## Appendix: Dynamical quadrupoles in the long-range dynamical matrix, with a two-ion model

### General statement

**Conventions.** SI units are used and $e>0$. Ion $\kappa$ of cell $l$ has the equilibrium position $\mathbf r_{l\kappa}$ and the displacement $u_{\kappa\alpha}e^{i\mathbf q\cdot\mathbf r_{l\kappa}}$ along direction $\alpha$. The cell volume is $\Omega$, and repeated Cartesian indices are summed. The force-constant matrix $C$ gives the force amplitude $-C_{\kappa\alpha,\kappa'\beta}(\mathbf q)\,u_{\kappa'\beta}$, summed over $\kappa'$. The dynamical matrix is $D=C/\sqrt{m_\kappa m_{\kappa'}}$, with the masses of the two ions.

The crystal is an insulator. A unit displacement of one ion, at zero macroscopic electric field, induces the charge density $e\rho_{\kappa\alpha}(\mathbf r)$, where $\mathbf r$ is measured from the ion's site. Its total charge is zero, and its next two moments are

$$Z_{\kappa,\beta\alpha}=\int r_\beta\,\rho_{\kappa\alpha}\,d^3r,\qquad Q_{\kappa\alpha}^{\beta\gamma}=\int r_\beta r_\gamma\,\rho_{\kappa\alpha}\,d^3r .$$

These are the Born charge, a pure number, and the dynamical quadrupole, a length. Expansion of the exponential in the Fourier transform gives

$$\int\rho_{\kappa\alpha}\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r=-i\,\mathcal Z_{\kappa\alpha}(\mathbf q),\qquad \mathcal Z_{\kappa\alpha}(\mathbf q)=q_\beta Z_{\kappa,\beta\alpha}-\frac i2\,q_\beta q_\gamma Q_{\kappa\alpha}^{\beta\gamma}+O(q^3). \tag{1}$$

The displacement wave therefore carries a macroscopic charge density of amplitude $-(ie/\Omega)\sum_{\kappa'}\mathcal Z_{\kappa'\beta}u_{\kappa'\beta}$. The electrons screen it through a permittivity tensor $\boldsymbol\epsilon^\infty$, taken as independent of $q$. Poisson's equation then gives the potential amplitude

$$\varphi=\frac{-ie}{\epsilon_0\Omega}\,\frac{\sum_{\kappa'}\mathcal Z_{\kappa'\beta}u_{\kappa'\beta}}{\mathbf q\cdot\boldsymbol\epsilon^\infty\cdot\mathbf q}.$$

Mixed second derivatives of the energy are symmetric, so the same density $e\rho_{\kappa\alpha}$ fixes the force which this potential exerts on an ion. The force amplitude is $-e\varphi\int\rho_{\kappa\alpha}e^{i\mathbf q\cdot\mathbf r}d^3r=-ie\varphi\,\mathcal Z^*_{\kappa\alpha}$. Hence

$$C^{\rm LR}_{\kappa\alpha,\kappa'\beta}(\mathbf q)=\frac{e^2}{\epsilon_0\Omega}\,\frac{\mathcal Z^*_{\kappa\alpha}(\mathbf q)\,\mathcal Z_{\kappa'\beta}(\mathbf q)}{\mathbf q\cdot\boldsymbol\epsilon^\infty\cdot\mathbf q}. \tag{2}$$

In Gaussian units the prefactor is $4\pi e^2/\Omega$.

The products of moments in (2) are homogeneous in $\mathbf q$, of degree $n$. If the numerator is not divisible by $\mathbf q\cdot\boldsymbol\epsilon^\infty\cdot\mathbf q$, the term is not a polynomial. Its inverse Fourier transform in three dimensions is then homogeneous of degree $-3-n$ in the separation $d$.

| Product | Order in $q$ | Decay |
|---|---|---|
| dipole–dipole | $q^0$ | $d^{-3}$ |
| dipole–quadrupole | $q^1$ | $d^{-4}$ |
| quadrupole–quadrupole | $q^2$ | $d^{-5}$ |

The dipole–octupole product is also of order $q^2$, but it contains a factor $Z$. If the Born charges of a displacement pattern vanish or cancel and its quadrupole contributions do not, the quadrupole–quadrupole term is thus the leading one.

### The two-ion model

The model is a tetragonal crystal with the cell of PbTiO₃: $a$ = 3.904 Å and $c$ = 4.152 Å (compiled values, Wikipedia). Its permittivity is the scalar $\epsilon$ = 6.25, the compiled mean high-frequency dielectric constant of PbTiO₃ (He 2017). Ion 1 has the mass of Pb, 207.2 amu. Ion 2 is a rigid unit with the mass of TiO₃, 95.864 amu, and lies $c/2$ above ion 1. Both ions move along the tetragonal axis $z$, so there are two degrees of freedom per cell. All remaining parameters are assumed, and the resulting velocities belong to the model.

| Assumed parameter | Value |
|---|---|
| Born charges $Z_1=Z$, $Z_2=-Z$ | $Z$ = 3 |
| quadrupole $Q_1$ | 6 Å |
| quadrupole $Q_2$ | 4 Å |
| extent $\delta$ of the induced charge | 0.5 Å |
| spring $\lambda$, between unlike ions at distance $c/2$ along $z$ | 5 eV/Å² |
| spring $\tau$, between like ions at distance $a$ in the plane | 0.5 eV/Å² |

The opposite Born charges satisfy the acoustic sum rule $\sum_\kappa Z_\kappa=0$. A unit displacement of ion $\kappa$ induces three point charges on the $z$ axis through its site. In units of $e$ they are

$$\frac{Z_\kappa}{2\delta}+\frac{Q_\kappa}{2\delta^2}\ \text{at } \delta,\qquad -\frac{Q_\kappa}{\delta^2}\ \text{at } 0,\qquad -\frac{Z_\kappa}{2\delta}+\frac{Q_\kappa}{2\delta^2}\ \text{at } -\delta .$$

Their sum is zero, their first moment is $Z_\kappa$ and their second moment is $Q_\kappa$. The Fourier sum is closed:

$$\mathcal Z_\kappa(\mathbf q)=Z_\kappa\,\frac{\sin q_z\delta}{\delta}-iQ_\kappa\,\frac{1-\cos q_z\delta}{\delta^2}. \tag{3}$$

Its expansion starts with $q_zZ_\kappa-\tfrac i2q_z^2Q_\kappa$, which is (1) for this model.

Let $\mathbf q=q(\sin\theta,0,\cos\theta)$ and $B=e^2/(\epsilon_0\epsilon\,\Omega)$, with $\Omega=a^2c$. The springs represent the short-range part, and (2) is added to them:

$$C_{\kappa\kappa'}=S_{\kappa\kappa'}+B\,\frac{\mathcal Z_\kappa^*\mathcal Z_{\kappa'}}{q^2}, \tag{4}$$

$$S_{11}=S_{22}=2\lambda+2\tau(1-\cos q_xa),\qquad S_{12}=S_{21}=-2\lambda\cos\frac{q_zc}{2} .$$

The two branches are the roots of a quadratic equation in $\omega^2$:

$$\omega^2_\pm=\frac{b\pm\sqrt{b^2-4p\,(C_{11}C_{22}-|C_{12}|^2)}}{2p},\qquad b=C_{11}m_2+C_{22}m_1,\qquad p=m_1m_2. \tag{5}$$

### The three orders in one matrix

The coordinates $u_1=U+w/2$ and $u_2=U-w/2$ separate the common displacement $U$ from the relative displacement $w$. To leading order in each coefficient,

$$\mathcal Z_1u_1+\mathcal Z_2u_2=-\frac i2\,Q\,q_z^2\,U+Z\,q_z\,w,\qquad Q=Q_1+Q_2 .$$

The Born charges cancel in the coefficient of $U$ at every $q$, because both ions have the same factor $\sin(q_z\delta)/\delta$. The leading elements of $C$ in the new coordinates are

$$\begin{aligned}
C_{ww}&=2\lambda+BZ^2\cos^2\theta,\\
C_{Uw}&=\tfrac i2\,BZQ\,q\cos^3\theta,\\
C_{UU}&=q^2\left[G(\theta)+\frac{BQ^2}{4}\cos^4\theta\right],
\end{aligned} \tag{6}$$

with the spring part $G(\theta)=\frac{\lambda c^2}{2}\cos^2\theta+2\tau a^2\sin^2\theta$.

Each electrostatic product thus has its own place. The dipole–dipole term acts on $w$ at order $q^0$, the dipole–quadrupole term couples $U$ to $w$ at order $q$, and the quadrupole–quadrupole term acts on $U$ at order $q^2$. These are the orders of the general statement.

### Sound velocity

On the acoustic branch $\omega^2$ is of order $q^2$. The inertial corrections to $C_{ww}$ and $C_{Uw}$ are then of order $q^2$ and do not enter the leading result. Elimination of $w$ gives $M\omega^2=C_{UU}-|C_{Uw}|^2/C_{ww}$ at order $q^2$, with $M=m_1+m_2$. For $v=\lim_{q\to0}\omega/q$ this becomes

$$Mv^2=G(\theta)+\frac{A\cos^4\theta}{1+r\cos^2\theta},\qquad A=\frac{BQ^2}4,\qquad r=\frac{BZ^2}{2\lambda}. \tag{7}$$

The quadrupole–quadrupole term by itself adds $A\cos^4\theta$. The dipole–quadrupole coupling subtracts $Ar\cos^6\theta/(1+r\cos^2\theta)$ from it. The sum is positive for $Q\neq0$ and $\cos\theta\neq0$.

The velocities below, in m/s, follow from (7) and from its truncations.

| Terms kept in $C^{\rm LR}$ | $\theta=0$ | $\theta=\pi/4$ | $\theta=\pi/2$ |
|---|---|---|---|
| dipole–dipole | 3704 | 3047 | 2203 |
| and dipole–quadrupole | 3558 | 3022 | 2203 |
| and quadrupole–quadrupole | 4037 | 3169 | 2203 |

The middle row lies below the first for the two directions with $\cos\theta\neq0$: a truncation after the dipole–quadrupole term changes the velocity in the wrong direction. At $\theta=\pi/2$ the wave has $q_z=0$ and induces no macroscopic charge, so the three rows agree.

The full velocity (7) is compared with its two truncations for all directions from the tetragonal axis to the plane, at fixed $Z$ = 3, $Q_1$ = 6 Å, $Q_2$ = 4 Å, $\lambda$ = 5 eV/Å² and $\tau$ = 0.5 eV/Å². The full curve lies above the dipole–dipole one and the truncation after the dipole–quadrupole term lies below it, until all three meet at $\theta=\pi/2$.

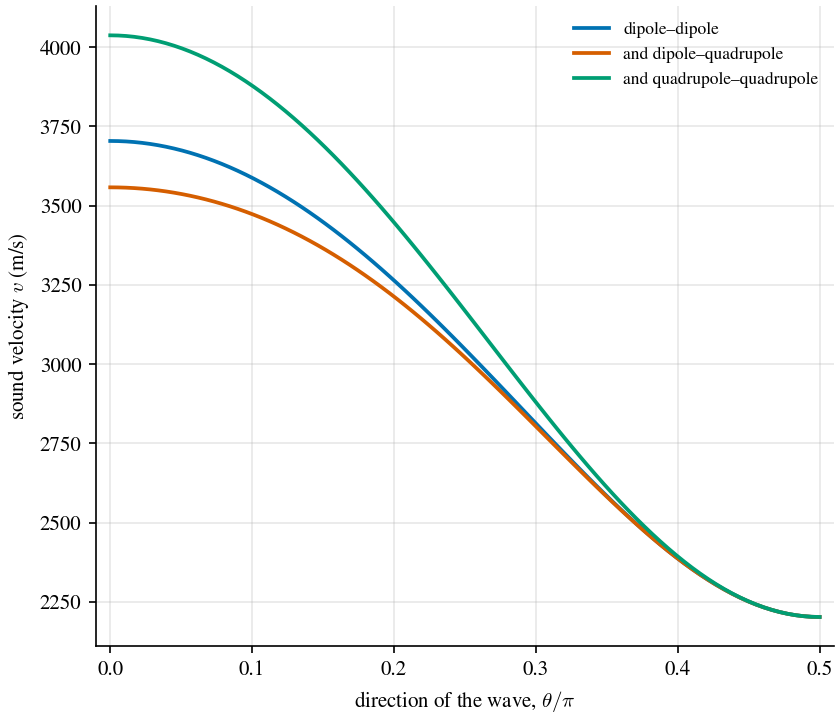

At the finite wavenumber $q$ = 0.1 Å⁻¹ along $z$, the closed root (5) gives a phase velocity $\omega_-/q$ of 4027 m/s. The limit (7) gives 4037 m/s.

**Piezoelectric form.** For $\theta=0$ the common displacement has the strain $\eta=iqU$. Its charge density amplitude, $-eQq^2U/(2\Omega)$, equals $-iqP$. The polarization at zero macroscopic field is therefore $P=e_{33}\eta$ with

$$e_{33}=-\frac{eQ}{2\Omega}. \tag{8}$$

The springs do not couple $U$ to $w$, so no relative displacement contributes to (8). In a uniform static field $E$ along $z$, the relative displacement obeys $2\lambda w=eZE$. It adds $eZw/\Omega$ to the polarization, and the static permittivity along $z$ at fixed strain is

$$\epsilon_s=\epsilon+\frac{e^2Z^2}{2\lambda\epsilon_0\Omega}=\epsilon(1+r).$$

Equation (7) at $\theta=0$ now reads

$$\frac M\Omega\,v^2=\frac{\lambda c^2}{2\Omega}+\frac{e_{33}^2}{\epsilon_0\epsilon_s}. \tag{9}$$

The summed dynamical quadrupole supplies the piezoelectric stiffening, and the Born charges enter through the static permittivity. For the assumed parameters $e_{33}$ = −1.27 C/m² and $\epsilon_s$ = 8.82.

### Decay in real space

Let ion $\kappa'$ lie at distance $d>2\delta$ above ion $\kappa$ on the same $z$ line. The Coulomb sum over their two sets of three induced charges gives the electrostatic force constant

$$\Phi_{\kappa\kappa'}(d)=\frac{e^2}{4\pi\epsilon_0\epsilon}\left[-\frac{2Z_\kappa Z_{\kappa'}}{d(d^2-4\delta^2)}+\frac{3(Z_\kappa Q_{\kappa'}-Q_\kappa Z_{\kappa'})}{(d^2-\delta^2)(d^2-4\delta^2)}+\frac{6Q_\kappa Q_{\kappa'}}{d(d^2-\delta^2)(d^2-4\delta^2)}\right]. \tag{10}$$

For $d\gg\delta$ the three terms fall as $d^{-3}$, $d^{-4}$ and $d^{-5}$, as the general statement requires. The expansion of the first term in $\delta/d$ also contains a part $-8Z_\kappa Z_{\kappa'}\delta^2/d^5$. This is the dipole–octupole contribution, since the third moment of the induced charge is $Z_\kappa\delta^2$.

Between like ions the dipole–quadrupole term cancels. If ion $\kappa$ is of type 1 and ion $\kappa'$ of type 2, its numerator is $3ZQ$. If both Born charges are set to zero, the last term remains. At $d=c$ that term is 1.08 times its asymptotic form $6Q_\kappa Q_{\kappa'}/d^5$.

Equation (3) reproduces the expansion (1), equation (6) the three orders in $q$, and equation (10) the three decay laws. In (7) the electrostatic part of $Mv^2$ is proportional to $Q^2$, and the Born charges enter it through $r$.